# Bridge length and the rigidity of organosilicate networks

Answer each question before reading on.

## The model

Take a periodic network of $N$ tetrahedral silicon nodes. A node carries on average $m$ bridges and $4-m$ terminal groups, so $0\le m\le4$. Terminal groups count as single points. A bridge joins two nodes through a bent chain of on average $b$ two-coordinated backbone atoms, with side atoms omitted: $b=1$ for Si–O–Si and $b=2$ for Si–C–C–Si. Bond lengths and bond angles are constrained, and torsions are free.

## Dimensional analysis

**Predict:** can a spring constant or a bond length enter the threshold?

Small displacements $\mathbf u$ change the constrained quantities by $C\mathbf u$. With positive spring constants, the harmonic energy vanishes when $C\mathbf u=0$, whatever their sizes. Rescaling all lengths multiplies the angle rows of $C$ by a common factor and preserves its rank. Neither scale enters.

Let $N_0$ count the zero-energy modes and $N_s$ the self-stress states, which are independent sets of constraint forces in balance. The rank–nullity theorem gives

$$N_0-N_s=\text{coordinates}-\text{constraints}\equiv Nf.$$

Thus $f>0$ forces at least $Nf$ zero modes, and $f<0$ forces at least $N|f|$ self-stress states. We call the network *isostatic* when $f=0$.

## The count

**Predict:** does one more atom in a bridge raise or lower $f$?

Each bridge is shared by two nodes. The four bond directions at a node have eight coordinates, of which three describe rotation, leaving five independent angles.

| Quantity | Number per silicon |
|---|---|
| Coordinates, $d$ | $3[1+(4-m)+mb/2]$ |
| Bond lengths | $(4-m)+m(b+1)/2$ |
| Angles at silicon | $5$ |
| Angles in bridges | $mb/2$ |

An added backbone atom brings three coordinates, one length and one angle, so it raises $f$. Subtraction gives

$$f=6-\frac m2(5-b),\qquad m_c=\frac{12}{5-b}\quad(b<5),$$

where $m_c$ is the isostatic connectivity. It is 3 for oxygen bridges and 4 for two-atom bridges. The count is linear in the numbers of atoms and bonds, so it covers mixtures of bridges through the mean $b$.

## Limits in connectivity

**Predict:** what remains as $m\to0$?

The six rigid-body motions of each free tetrahedron remain. In $f=6(1-m/m_c)$ the linear term is the whole correction. At the other end, $m=4$ gives $f=2(b-2)$.

The silica-like film, with $m=$ 4 and $b=$ 1, has 9 coordinates and 11 constraints per silicon. Hence $f=$ −2, and the film is overconstrained.

## Limits in bridge length

**Predict:** does the pole at $b=5$ mark the longest bridge that allows $f\le0$?

For small $b$, where most links are direct Si–Si bonds, the geometric series gives

$$m_c=\frac{12}{5}\left(1+\frac b5+\frac{b^2}{25}+\dots\right).$$

Replacing a fraction $x$ of oxygen bridges by two-atom bridges sets $b=1+x$, so

$$m_c=\frac{12}{4-x}=3+\frac{3x}{4}+O(x^2).$$

At $x=1/2$ the full expression gives 3.43 and the linear form 3.375.

The threshold reaches the ceiling $m=4$ at $b=2$. This crossover precedes the pole: for $b>2$, every allowed connectivity has $f>0$.

For long bridges at $m=4$, the fraction of zero modes is at least

$$\frac fd=\frac{2b-4}{6b+3}=\frac13-\frac{5}{6b}+O(b^{-2}).$$

The limit expresses one free torsion per three coordinates of a backbone atom. Half of that limit is reached at $b=9/2$.

## Releasing the bridge angles

**Predict:** how many oxygen angles must be freed to make the silica-like film isostatic?

Releasing a fraction $q$ of the bridge angles adds $qmb/2$ to $f$. For oxygen bridges this gives $m_c=12/(4-q)$, with limits

$$m_c\simeq3+\frac{3q}{4}\quad(q\to0),\qquad m_c\simeq4-\frac43(1-q)\quad(q\to1).$$

At $m=4$ all of them must be freed. In the count, freeing an oxygen angle equals inserting one backbone atom.

## Pores introduce a length

Restore the angles. Let the skeleton hold $n$ silicon atoms per volume, and put all terminal groups on pore walls, $\sigma$ per area. Take $n$ and $\sigma$ as constants. Let $p$ be the porosity, and define $R$ as three times the pore volume divided by the wall area, which is the radius for equal spheres.

**Predict:** which dimensionless group can $n$, $\sigma$ and $R$ form?

They form $\sigma/(nR)$. A unit volume of film contains $3p\sigma/R$ terminal groups and $n(1-p)$ nodes, so, as long as $m\ge0$,

$$m=4-\frac{\ell}{R}\frac{p}{1-p},\qquad \ell=\frac{3\sigma}{n}.$$

For $b<2$, setting $m=m_c$ gives the isostatic porosity

$$p_c=\frac{R}{R+R_*},\qquad R_*=\frac{\ell\,(5-b)}{4(2-b)}.$$

Small pores give $p_c\simeq R/R_*-(R/R_*)^2$, and large pores give $p_c\simeq1-R_*/R$. The crossover lies at $R=R_*$, where $p_c=1/2$. As $b\to2$ at fixed $R$, the threshold vanishes as $p_c\simeq4(2-b)R/(3\ell)$.

For a model film with assumed $n=$ 20 nm⁻³, $\sigma=$ 5 nm⁻² and $R=$ 1 nm, the length $\ell$ is 0.750 nm.

| $b$ | $m_c$ | $R_*$ (nm) | $p_c$ |
|---|---|---|---|
| 1 | 3 | 0.750 | 0.571 |
| 1.5 | 3.43 | 1.31 | 0.432 |

Lengthening half of the oxygen bridges to two atoms therefore lowers the model's isostatic porosity from 0.571 to 0.432.

The pore radius $R$ varies along the logarithmic axis of the plot, which shows $p_c$ for $b=$ 1 and $b=$ 1.5 at fixed $\ell=$ 0.750 nm. Each curve crosses $p_c=1/2$ at its own $R_*$ and separates overconstrained films below it from films with $f>0$ above it. The longer bridges shift the curve to larger radii by a factor of 1.75, so they lower the threshold at every pore size.

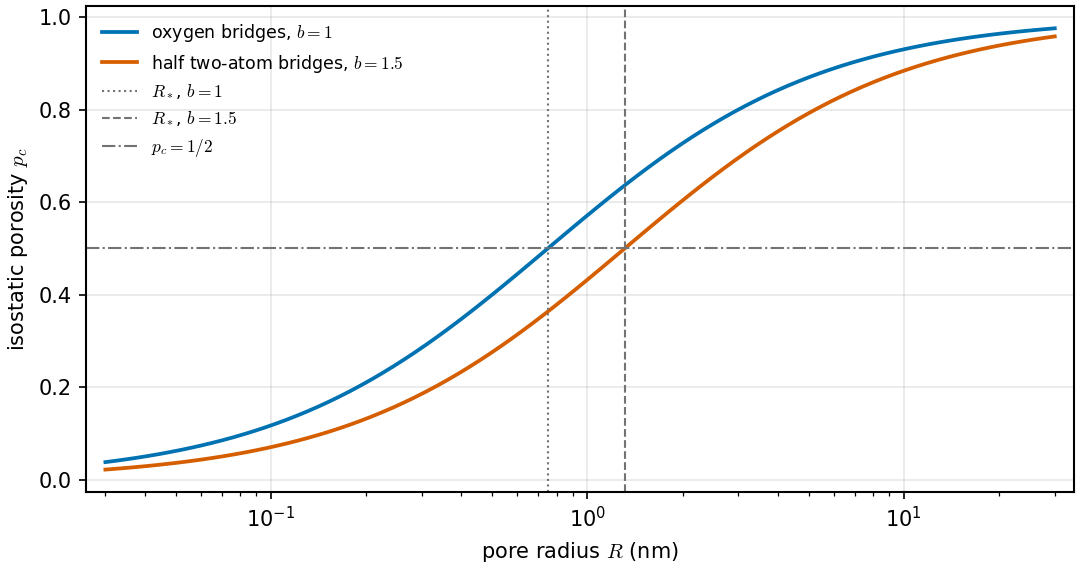

